# Chirality swings of a massive Dirac wave

Take a free Dirac wave with fixed momentum $p$ and helicity $+1$. Its Hamiltonian is

$$H = cp\,\gamma^5 + mc^2\beta,$$

where $\gamma^5$ is the chirality, $+1$ for $R$ and $-1$ for $L$. Since $\gamma^5$ and $\beta$ anticommute and square to 1, they act like two Pauli matrices. The state is a unit Bloch vector, precessing about the axis $(mc^2, cp)$ at angular rate $2E/\hbar$, with $E=\sqrt{c^2p^2+m^2c^4}$.

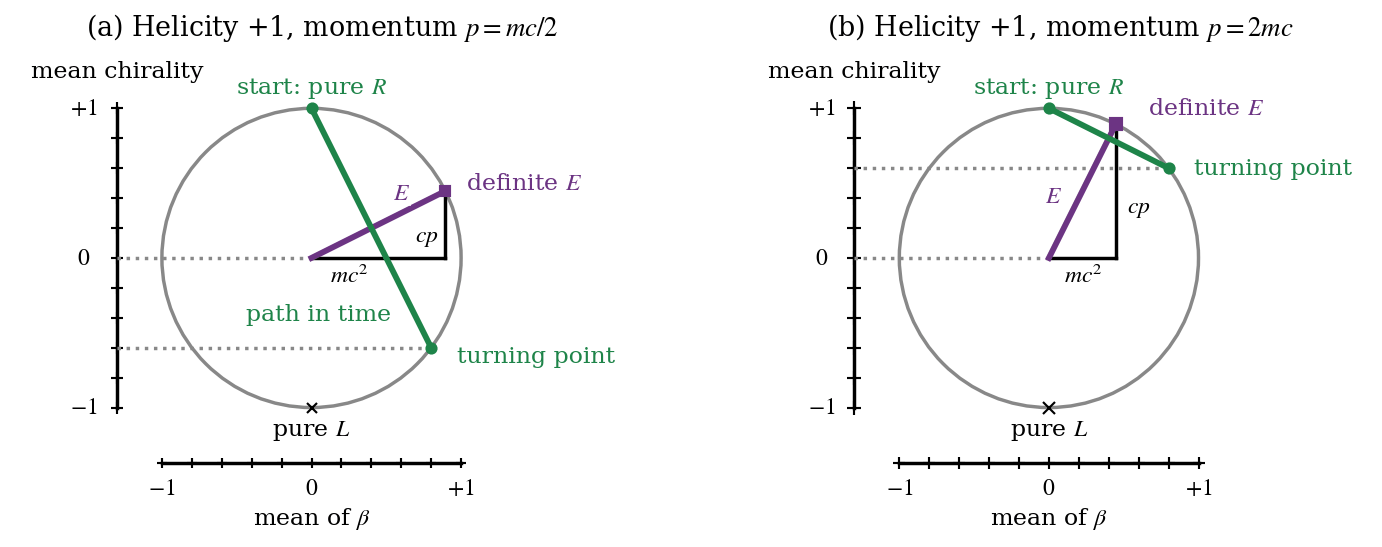

The purple line is that axis; its tip is the stationary positive-energy state. Precession about it traces a circle, seen here edge-on as the green chord, perpendicular to the axis. Half a turn carries pure $R$ to its mirror image across the purple line. If the axis leans from the vertical by $\theta$, with $\tan\theta = mc/p$, the turning point lies at $2\theta$:

$$\langle\gamma^5\rangle_{\text{turn}} = \cos 2\theta = \frac{p^2-m^2c^2}{p^2+m^2c^2}.$$

Compare the two turning points on the chirality scale: inverting $p/mc$ only flips the sign.

The swing needs both energy signs, which pure $R$ contains; a positive-energy electron at this momentum doesn't show it.

Now place the turning point for $p=3mc$. The rule gives chirality $(9-1)/(9+1)=0.8$, so $p=mc/3$ must turn at $-0.8$.